# Optimum lid thickness for a narrow die: what the straight-column assumption costs

A lid above a narrow die has two tasks. It carries heat up from the die, and it spreads heat sideways to the cooled face. A two-resistor model gives a finite optimum thickness for these tasks. That optimum rests on the assumption that heat crosses the lid in a straight column as wide as the die. This tutorial replaces the assumption by two-dimensional conduction and computes the change for a model lid over a network chip.

## The model and its optimum

The die is a strip of width $a$ and length $w$. The lid has thickness $t$ and isotropic conductivity $k$, and extends far to both sides of the die. Temperatures do not vary along $w$. The upper face loses heat with coefficient $h$ to a coolant, and the lower face is adiabatic outside the die. All temperature rises $\theta$ are measured from the coolant, and the interface between die and lid is left out.

The lateral decay length of a thin lid is

$$L=\sqrt{\frac{kt}{h}} .$$

Each side of the lid acts as a long fin with cross-section $wt$ and cooled perimeter $w$, so its resistance is $1/(w\sqrt{hkt})$. Two such fins in parallel have half that resistance. For $a\ll L$ the cooling directly above the die is left out, and the column model reads

$$R_{\rm col}(t)=\frac{t}{kaw}+\frac{1}{2w\sqrt{hkt}} .$$

Setting the derivative to zero gives

$$\frac{1}{kaw}=\frac{1}{4w\sqrt{hk}\,t^{3/2}},\qquad t_0=\left(\frac{a^2k}{16h}\right)^{1/3}.$$

The second derivative is positive, so $t_0$ is the minimum of $R_{\rm col}$. There the fin term is twice the column term, and $R_{\rm col}(t_0)=3t_0/(kaw)$.

## Where the assumption enters

The term $t/(kaw)$ is the resistance of a bar with cross-section $aw$ and length $t$. It requires the full heat flow $Q$ to pass through the whole thickness before any of it turns sideways.

The optimum itself shows how this requirement relates to the geometry. Inserting $t_0$ into $L$ gives

$$\frac{L}{a}=\frac{4t_0^2}{a^2},\qquad \frac{L}{t_0}=\frac{4t_0}{a}.$$

The narrow-die premise $a\ll L$ therefore implies $a\ll t_0$ at the optimum. The column is tall and slender, with lid metal on both sides into which heat can spread. The same premise also gives $t_0\ll L$. The correction can thus be derived for the ordering $a\ll t\ll L$.

## The first correction, derived

### Step 1: a line source in the lid

Let $x$ run sideways from the die centre and $z$ upwards from the die plane. Near the die, at distances much smaller than $L$, the heat lost through the upper face is left out at leading order. Both faces are then adiabatic apart from the source. For a line source at $x=z=0$, write

$$\theta=\theta_c+\frac{Q}{kw}\,g(x,z),\qquad
g=-\frac{1}{2\pi}\ln\!\left[2\cosh\frac{\pi x}{t}-2\cos\frac{\pi z}{t}\right].$$

This function meets the conditions of the problem:

- It satisfies Laplace's equation away from the source.
- Its $z$-derivative is proportional to $\sin(\pi z/t)$, which vanishes on both faces.
- The heat flow through any plane $x>0$ is $Q/2$, as symmetry requires.

### Step 2: join it to the fins

For $|x|\gg t$, $g$ tends to $-|x|/(2t)$, so

$$\theta\to\theta_c-\frac{Q|x|}{2ktw}.$$

The fin solution for $|x|\ll L$ is

$$\frac{Q}{2w\sqrt{hkt}}\,e^{-|x|/L}\simeq\frac{Q}{2w\sqrt{hkt}}-\frac{Q|x|}{2ktw}.$$

The slopes agree. Matching the constants gives $\theta_c=Q/(2w\sqrt{hkt})$, which is the fin term of the column model. The fin term therefore survives, and the correction falls on the column term.

### Step 3: average over the die

On the die plane, $g=-(1/\pi)\ln[2\sinh(\pi|x|/2t)]$. For $a\ll t$ this becomes $-(1/\pi)\ln(\pi|x|/t)$.

Let the die deliver a uniform flux, and define $R$ by the mean temperature rise of its footprint. The logarithm must then be averaged over all pairs of source and observation points. With $\xi$ the separation of a pair divided by $a$, the pair density is $2(1-\xi)$, and

$$\int_0^1 2(1-\xi)\ln\xi\,d\xi=-\frac32 .$$

The resistance with sideways spreading is therefore

$$R_1(t)=\frac{1}{2w\sqrt{hkt}}+\frac{1}{\pi kw}\left[\frac32+\ln\frac{t}{\pi a}\right].$$

The linear growth $t/a$ has become a logarithm. The correction to the column model is

$$\Delta R=R_1-R_{\rm col}=\frac{1}{kw}\left\{\frac1\pi\left[\frac32+\ln\frac{t}{\pi a}\right]-\frac ta\right\}.$$

At the column optimum its relative size is

$$\frac{\Delta R}{R_{\rm col}}\bigg|_{t_0}=-\frac13+\frac{a}{3\pi t_0}\left[\frac32+\ln\frac{t_0}{\pi a}\right].$$

As $t_0/a$ grows, this ratio tends to $-1/3$. Making the die narrower does not make the correction vanish.

## What happens to the optimum

The slope of $R_1$ at $t_0$ follows from the stationarity condition of the column model:

$$\frac{dR_1}{dt}\bigg|_{t_0}=\frac{1}{kw}\left(\frac{1}{\pi t_0}-\frac1a\right).$$

It is negative for $t_0>a/\pi$, which the ordering $a\ll t_0$ ensures. At the thickness where the column model stops improving, a thicker lid still lowers the resistance.

Setting the slope of $R_1$ to zero gives $t=\pi^2k/(16h)$. At that thickness $t/L=\pi/4$, which contradicts the premise $t\ll L$. Locating the new minimum therefore requires the cooled face to be treated in full.

Resolve the die flux into components $\cos(sx)$. In the lid, a component has the profile

$$\cosh s(t-z)+\frac{h}{ks}\sinh s(t-z),$$

which satisfies the cooling condition at $z=t$. The ratio of temperature to entering flux at $z=0$ is

$$Z(s)=\frac{1}{ks}\,\frac{ks+h\tanh st}{h+ks\tanh st}.$$

The uniform strip flux contributes one factor $\sin(sa/2)/(sa/2)$, and the average over the footprint contributes another. Hence

$$R(t)=\frac{1}{\pi w}\int_0^\infty Z(s)\left[\frac{\sin(sa/2)}{sa/2}\right]^2ds .$$

This expression needs neither $a\ll t$ nor $t\ll L$. Its slope is

$$\frac{dR}{dt}=\frac{1}{\pi kw}\int_0^\infty\frac{h^2-k^2s^2}{(h\cosh st+ks\sinh st)^2}\left[\frac{\sin(sa/2)}{sa/2}\right]^2ds .$$

Components with $s<h/k$ raise the resistance as the lid thickens, and those with $s>h/k$ lower it. A minimum requires the two groups to balance.

## Size of the correction for the model lid

Take a model aluminium lid with an assumed conductivity of 200 W/(m K) and an assumed heat-transfer coefficient of 1000 W/(m² K) on its upper face. The die strip is 2 mm wide and 20 mm long. The numbers below belong to this model.

The column optimum is $t_0=$ 3.68 mm, with a decay length $L=$ 27.1 mm. The ratios that enter the derivation are $a/t_0=$ 0.543 and $t_0/L=$ 0.136.

At $t_0$ the column term is 0.461 K/W. The spreading term that replaces it is 0.0769 K/W. The correction is

$$\Delta R=−0.384\ \text{K/W},$$

or −27.8 % of the column-model resistance. At a die power of 20 W, it changes the calculated mean temperature rise by −7.67 K.

The next table compares the three expressions at three thicknesses. The last column is the numerical value of the integral for $R(t)$.

| Thickness | $t$ (mm) | $R_{\rm col}$ (K/W) | $R_1$ (K/W) | $R$ (K/W) |
|---|---:|---:|---:|---:|
| $t_0$ | 3.68 | 1.38 | 0.998 | 1.00 |
| $2t_0$ | 7.37 | 1.57 | 0.783 | 0.794 |
| $4t_0$ | 14.7 | 2.30 | 0.648 | 0.663 |

The column model rises down the table, while both two-dimensional results fall. The largest difference between $R_1$ and the integral is 2.3 % of $R$, in the last row. The first correction thus captures the change of trend as well as the change of value.

The slope integral vanishes at $ht/k=$ 0.457, where it passes from negative to positive. The corresponding minimum lies at $t=$ 91.4 mm, which is 24.8 times $t_0$.

The column-model resistance turns upward at $t_0=$ 3.68 mm, while the resistance from the two-dimensional integral keeps falling until $t=$ 91.4 mm. Both are plotted against lid thickness on logarithmic axes, with the conductivity fixed at 200 W/(m K), the heat-transfer coefficient at 1000 W/(m² K), and the die at 2 mm by 20 mm.

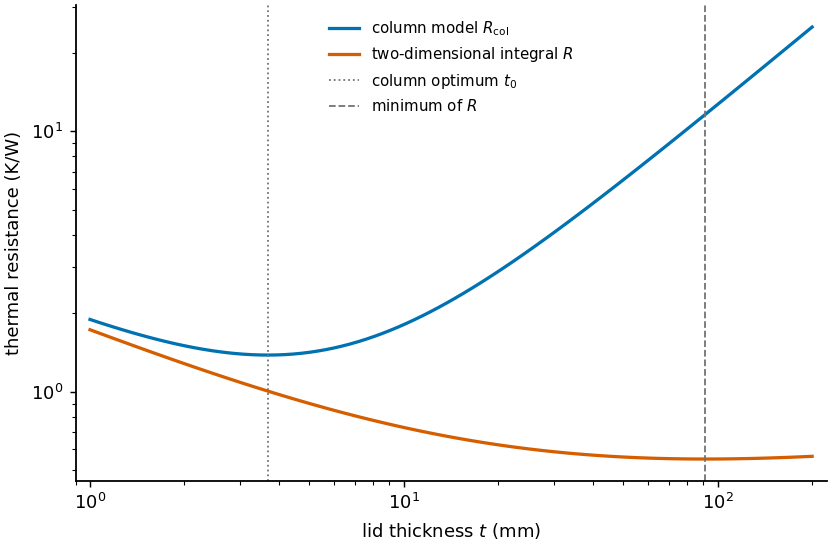

## Using the result

The formula for $t_0$ gives the minimum of the column model. For an isotropic lid that meets the premises above, it does not give the thickness at which the die runs coolest. To compare lid thicknesses with $a\ll t\ll L$, use $R_1$:

1. Compute $L=\sqrt{kt/h}$ for each thickness and check the ordering $a\ll t\ll L$.
2. Add the fin term and the logarithmic spreading term.
3. If $t$ is comparable with $a$ or $L$, evaluate the integral for $R(t)$ instead.

In this model, a height limit below the minimum at 91.4 mm can still leave a lid thicker than $t_0$ as the better choice: doubling the thickness from $t_0$ lowers the resistance by 20.9 % according to the integral, whereas the column model predicts a rise of 13.8 %.